\section*{Point force in an infinite isotropic solid: the Kelvin solution}

A force concentrated at one point of an infinite isotropic elastic solid produces a displacement that falls as $1/r$ and a stress that falls as $1/r^2$. This page builds both fields in seven problems. Each solution follows its problem directly, and the last problem puts numbers on tungsten. If you are new to the group, try each problem before reading on, because later steps use the earlier results.

\paragraph{Conventions.} Coordinates are Cartesian, and repeated indices are summed. The force $\mathbf F$ acts at the origin, $r=|\mathbf x|$, and $\mathbf n=\mathbf x/r$. Strains are small, so that Hooke's law is linear:
\begin{equation}
\sigma_{ij}=\lambda\,\delta_{ij}\,\partial_k u_k+\mu\,(\partial_i u_j+\partial_j u_i),\qquad \lambda=\frac{2\mu\nu}{1-2\nu}.
\label{hooke}
\end{equation}
Tensile stress is positive. We take $\mu>0$ and $-1<\nu<1/2$, which makes the strain energy positive. The displacement tends to zero at infinity. The Green's function $G_{ij}$ is defined by $u_i=G_{ij}F_j$: its first index labels the displacement, its second the force. Fourier transforms are $\tilde f(\mathbf k)=\int f(\mathbf x)\,e^{-i\mathbf k\cdot\mathbf x}\,d^3x$, so $\partial_j$ becomes $ik_j$ and $\delta(\mathbf x)$ becomes 1.

\subsection*{Problem 1. From equilibrium to an algebraic equation}

Write the equilibrium condition for the displacement, transform it, and solve for $\tilde G_{ij}(\mathbf k)$.

\paragraph{Solution.} The body force density is $F_i\,\delta(\mathbf x)$, and equilibrium reads $\partial_j\sigma_{ij}+F_i\,\delta(\mathbf x)=0$. Inserting \eqref{hooke} gives
\begin{equation}
\mu\nabla^2u_i+(\lambda+\mu)\,\partial_i\partial_ku_k+F_i\,\delta(\mathbf x)=0.
\label{navier}
\end{equation}
After the transform, every derivative is a factor:
\begin{equation}
\mu k^2\tilde u_i+(\lambda+\mu)\,k_i\,(\mathbf k\cdot\tilde{\mathbf u})=F_i .
\label{fourier}
\end{equation}
The unknown appears in two places. To remove one of them, multiply by $k_i$ and sum:
\begin{equation}
(\lambda+2\mu)\,k^2\,(\mathbf k\cdot\tilde{\mathbf u})=\mathbf k\cdot\mathbf F .
\end{equation}
Put this back into \eqref{fourier}. The ratio of moduli that appears follows from the expression for $\lambda$:
\begin{equation}
\frac{\lambda+\mu}{\lambda+2\mu}=\frac{1}{2(1-\nu)} .
\end{equation}
The result is
\begin{equation}
\tilde G_{ij}(\mathbf k)=\frac{1}{\mu k^2}\left[\delta_{ij}-\frac{k_ik_j}{2(1-\nu)k^2}\right].
\label{gk}
\end{equation}
The solution is unique under the stated conditions. The difference of two solutions obeys \eqref{fourier} with $\mathbf F=0$, so its transform vanishes for $\mathbf k\neq0$. A field whose transform is concentrated at $\mathbf k=0$ is a polynomial, and a polynomial that tends to zero at infinity is zero.

\subsection*{Problem 2. Back to real space}

Find the functions whose transforms are $1/k^2$ and $k_ik_j/k^4$, and assemble $G_{ij}(\mathbf x)$.

\paragraph{Solution.} Start from $\nabla^2(1/r)=-4\pi\,\delta(\mathbf x)$. Its transform shows that $1/r$ becomes $4\pi/k^2$, hence
\begin{equation}
\frac{1}{k^2}\;\longrightarrow\;\frac{1}{4\pi r}.
\label{inv1}
\end{equation}
For the second function use $\nabla^2 r=2/r$. Differentiating twice gives
\begin{equation}
\nabla^2(\partial_i\partial_jr)=2\,\partial_i\partial_j\frac1r .
\end{equation}
Let $T_{ij}$ be the transform of $\partial_i\partial_jr$. Then $-k^2T_{ij}=-2k_ik_j\,(4\pi/k^2)$, so $T_{ij}=8\pi k_ik_j/k^4$ for $\mathbf k\neq0$.

Could extra terms sit at $\mathbf k=0$, in either transform? Both $1/r$ and $\partial_i\partial_jr$ are homogeneous of degree $-1$, so in three dimensions their transforms are homogeneous of degree $-2$. A delta function at $\mathbf k=0$ has degree $-3$, and its derivatives have lower degrees still. Such terms are therefore absent. With $\partial_i\partial_jr=(\delta_{ij}-n_in_j)/r$ we obtain
\begin{equation}
\frac{k_ik_j}{k^4}\;\longrightarrow\;\frac{\delta_{ij}-n_in_j}{8\pi r}.
\label{inv2}
\end{equation}
The trace of \eqref{inv2} reproduces \eqref{inv1}, since $\delta_{ii}-n_in_i=2$.

Now insert both into \eqref{gk}:
\begin{equation}
G_{ij}=\frac1\mu\left[\frac{\delta_{ij}}{4\pi r}-\frac{\delta_{ij}-n_in_j}{16\pi(1-\nu)r}\right].
\end{equation}
Over the common denominator, the coefficient of $\delta_{ij}$ is $4(1-\nu)-1=3-4\nu$. This is the Kelvin solution:
\begin{equation}
\boxed{\;G_{ij}(\mathbf x)=\frac{1}{16\pi\mu(1-\nu)\,r}\left[(3-4\nu)\,\delta_{ij}+\frac{x_ix_j}{r^2}\right]\;}
\label{kelvin}
\end{equation}
Two symmetries can be read off. Exchanging $i$ and $j$ changes nothing, and neither does replacing $\mathbf x$ by $-\mathbf x$. The displacement in front of the force thus equals the displacement at the same distance behind it.

\subsection*{Problem 3. The stress field}

Differentiate the displacement and find $\sigma_{ij}$ and the traction on a sphere centred on the force.

\paragraph{Solution.} Abbreviate $A=1/[16\pi\mu(1-\nu)]$ and $\varphi=\mathbf n\cdot\mathbf F$. The displacement is $u_i=(A/r)\,[(3-4\nu)F_i+n_i\varphi]$. With $\partial_jr=n_j$, its gradient is
\begin{equation}
\partial_ju_i=\frac{A}{r^2}\left[-(3-4\nu)F_in_j+n_iF_j+\delta_{ij}\varphi-3n_in_j\varphi\right].
\label{grad}
\end{equation}
Setting $i=j$ and summing gives the dilatation
\begin{equation}
\partial_ku_k=-\frac{2(1-2\nu)A\varphi}{r^2}.
\end{equation}
The material is compressed in front of the force, where $\varphi>0$, and dilated behind it. Multiplying by $\lambda$ cancels the factor $1-2\nu$, which leaves $\lambda\,\partial_ku_k=-4\mu\nu A\varphi/r^2$. Adding $\mu$ times the symmetrised gradient \eqref{grad} yields
\begin{equation}
\sigma_{ij}=-\frac{(1-2\nu)\,(F_in_j+F_jn_i-\delta_{ij}\varphi)+3n_in_j\varphi}{8\pi(1-\nu)\,r^2}.
\label{stress}
\end{equation}
The shear modulus has dropped out: for a prescribed force, the stress depends on the material through $\nu$ alone.

On a sphere about the origin, the outward normal is $\mathbf n$. The traction $t_i=\sigma_{ij}n_j$, which the outer material exerts on the ball inside, is
\begin{equation}
t_i=-\frac{(1-2\nu)F_i+3n_i\varphi}{8\pi(1-\nu)\,r^2}.
\label{traction}
\end{equation}

\subsection*{Problem 4. Does the traction balance the force?}

Integrate \eqref{traction} over the sphere. Then extend the result to any closed surface around the force.

\paragraph{Solution.} The area element is $r^2\,d\Omega$, so the radius cancels. Two angular integrals are needed: $\int d\Omega=4\pi$ and $\int n_in_j\,d\Omega=(4\pi/3)\,\delta_{ij}$. They give
\begin{equation}
\oint t_i\,dS=-\frac{4\pi(1-2\nu)+4\pi}{8\pi(1-\nu)}\,F_i=-F_i .
\label{balance}
\end{equation}
The outer material pulls on the ball with $-\mathbf F$, and the applied force is $+\mathbf F$. The ball is in equilibrium for every radius. This also checks the prefactor of \eqref{kelvin}, because a wrong factor there would multiply the right-hand side of \eqref{balance}.

For another closed surface $S$ around the origin, choose a sphere small enough to lie inside $S$. Between the two surfaces $\partial_j\sigma_{ij}=0$, and the divergence theorem makes the two traction integrals equal. The balance therefore holds for an off-centre sphere or a box as well.

The moments balance too. About the origin, the moment of the traction is the integral of $r\,\mathbf n\times\mathbf t$. The part of $\mathbf t$ along $\mathbf n$ drops out, and what remains is proportional to $\mathbf n\times\mathbf F$, which is odd in $\mathbf n$ and integrates to zero.

\subsection*{Problem 5. The same force in a cubic crystal}

A cubic crystal has three elastic constants $C_{11}$, $C_{12}$, $C_{44}$. Express its Green's function as an integral over a circle, recover \eqref{kelvin} from it, and evaluate it at a point on a cube axis.

\paragraph{Solution.} For a general stiffness $C_{ijkl}$, the transformed equilibrium condition is $k^2\Lambda_{ik}(\boldsymbol\kappa)\,\tilde u_k=F_i$, with the unit vector $\boldsymbol\kappa=\mathbf k/k$ and $\Lambda_{ik}=C_{ijkl}\kappa_j\kappa_l$. We assume a positive strain energy, which makes $\Lambda$ positive definite and hence invertible. The inverse transform is
\begin{equation}
G(\mathbf x)=\frac{1}{8\pi^3}\int d\Omega\;\Lambda^{-1}(\boldsymbol\kappa)\int_0^\infty dk\,\cos(kr\,\boldsymbol\kappa\cdot\mathbf n).
\end{equation}
The cosine replaces the exponential because $\Lambda$ is even in $\boldsymbol\kappa$. The radial integral equals $\pi\,\delta(\boldsymbol\kappa\cdot\mathbf n)/r$. It restricts $\boldsymbol\kappa$ to the unit circle perpendicular to $\mathbf n$, with angle $\psi$:
\begin{equation}
G(\mathbf x)=\frac{1}{8\pi^2r}\int_0^{2\pi}\Lambda^{-1}(\psi)\,d\psi .
\label{circle}
\end{equation}

\emph{Isotropic check.} By \eqref{gk}, $\Lambda^{-1}_{ij}=[\delta_{ij}-\kappa_i\kappa_j/(2(1-\nu))]/\mu$. On the circle, $\kappa_i\kappa_j$ integrates to $\pi(\delta_{ij}-n_in_j)$. Inserting this in \eqref{circle} returns \eqref{kelvin}.

\emph{Cube axis.} Let $\mathbf n$ point along the cube axis 1. Then $\boldsymbol\kappa=(0,\cos\psi,\sin\psi)$ and
\begin{equation}
\Lambda=\begin{pmatrix}C_{44}&0&0\\0&C_{11}c^2+C_{44}s^2&(C_{12}+C_{44})\,sc\\0&(C_{12}+C_{44})\,sc&C_{11}s^2+C_{44}c^2\end{pmatrix},
\end{equation}
where $c=\cos\psi$ and $s=\sin\psi$. The first component is decoupled, so
\begin{equation}
G_{11}=\frac{1}{4\pi C_{44}\,r}.
\label{g11}
\end{equation}
The determinant of the lower block is $a+b\sin^22\psi$ with
\begin{equation}
a=C_{11}C_{44},\qquad b=\tfrac14(C_{11}+C_{12})(C_{11}-C_{12}-2C_{44}).
\end{equation}
A shift of $\psi$ by $\pi/2$ exchanges the two diagonal elements, so $G_{22}=G_{33}$, and each is half of their sum. The trace of the inverse block is $(C_{11}+C_{44})/(a+b\sin^22\psi)$. With $\int_0^{2\pi}d\psi/(a+b\sin^22\psi)=2\pi/\sqrt{a(a+b)}$ we find
\begin{equation}
G_{22}=G_{33}=\frac{C_{11}+C_{44}}{8\pi r\sqrt{a(a+b)}} .
\label{g22}
\end{equation}
The off-diagonal element $G_{23}$ vanishes, because its integrand changes sign under $\psi\to-\psi$.

\subsection*{Problem 6. Isotropic moduli for tungsten}

The compiled room-temperature constants of bcc tungsten listed by Blaschke are $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa. Replace the cubic stiffness by its average over all rotations, and find $\mu$, $\lambda$ and $\nu$.

\paragraph{Solution.} The averaged tensor is isotropic, so two numbers fix it. The full contractions $C_{iijj}$ and $C_{ijij}$ do not change under rotation, and averaging preserves them. Equating the isotropic and cubic expressions gives
\begin{align}
9\lambda+6\mu&=3C_{11}+6C_{12},\\
3\lambda+12\mu&=3C_{11}+6C_{44}.
\end{align}
The solution is
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},
\label{voigt}
\end{equation}
and \eqref{hooke} gives $\nu=\lambda/[2(\lambda+\mu)]$.

For tungsten this yields $\mu=$ 160.0 GPa, $\lambda=$ 203.7 GPa and $\nu=$ 0.280. The anisotropy ratio $2C_{44}/(C_{11}-C_{12})$, which equals 1 when the cubic stiffness is isotropic, is 1.010. Problem 7 turns this small departure from 1 into an error of the displacement.

\subsection*{Problem 7. A point force in tungsten}

A force of 100 nN acts at a point inside an infinite tungsten body. Find the displacement and the traction at a distance of 10 nm in the isotropic model of Problem 6. Then compare the displacement with that of the cubic crystal on a cube axis.

\paragraph{Solution.} \emph{Displacement.} Let $\theta$ be the angle between $\mathbf n$ and $\mathbf F$. Equation \eqref{kelvin} gives a component along the force and one perpendicular to it, directed away from the force axis when positive:
\begin{equation}
u_\parallel=\frac{F\,(3-4\nu+\cos^2\theta)}{16\pi\mu(1-\nu)r},\qquad
u_\perp=\frac{F\sin\theta\cos\theta}{16\pi\mu(1-\nu)r}.
\label{components}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Angle $\theta$ & $u_\parallel$ (pm) & $u_\perp$ (pm)\\ \hline
$0$ & 4.98 & 0\\
$\pi/4$ & 4.11 & 0.864\\
$\pi/2$ & 3.25 & 0
\end{tabular}
\end{center}

On the force axis, \eqref{components} reduces to $u_\parallel=F/(4\pi\mu r)$, and Poisson's ratio drops out. The slope of this displacement gives an axial strain of magnitude $F/(4\pi\mu r^2)=$ 4.98 × 10⁻⁴. It lies below one thousandth, in line with the small-strain premise.

The component $u_\parallel$ points along the force at every angle, whereas $u_\perp$ changes sign at $\theta=\pi/2$: material ahead of the force moves away from the force axis, and material behind it moves towards the axis. The plot shows both components of \eqref{components} for the isotropic model of tungsten, with the force fixed at 100 nN and the distance at 10 nm.

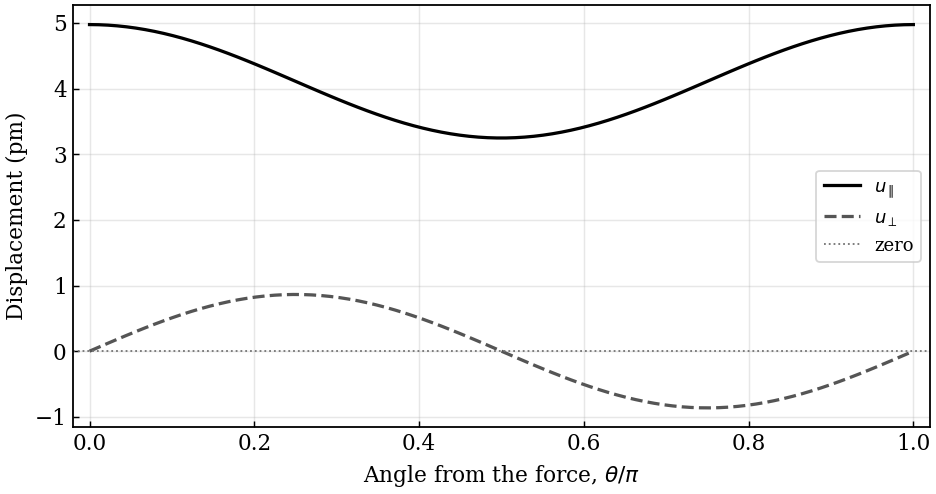

\emph{Traction.} Straight ahead of the force, \eqref{traction} gives a normal traction
\begin{equation}
t=-\frac{(2-\nu)F}{4\pi(1-\nu)r^2},
\end{equation}
a compression of magnitude 190 MPa. Straight behind, the normal stress is a tension of the same magnitude. At $\theta=\pi/2$ the traction is a pure shear of magnitude $(1-2\nu)F/[8\pi(1-\nu)r^2]=$ 24.3 MPa. The balance \eqref{balance} requires a mean traction of magnitude $F/(4\pi r^2)=$ 79.6 MPa against the force, and this lies between the two. Doubling the distance halves every displacement in the table and divides every traction by four.

\emph{Cubic crystal.} Now take a single crystal and a field point on a cube axis through the force. If the force points along this axis, \eqref{g11} applies. If it points along another cube axis, \eqref{g22} applies.

\begin{center}
\begin{tabular}{lcc}
Force relative to $\mathbf n$ & Isotropic (pm) & Cubic (pm)\\ \hline
Parallel & 4.975 & 4.956\\
Perpendicular & 3.247 & 3.251
\end{tabular}
\end{center}

The isotropic model is too large by 0.39\% in the parallel case and too small by 0.098\% in the perpendicular case. For these two geometries and the listed constants, the Kelvin solution therefore reproduces the displacement in cubic tungsten to better than half a percent.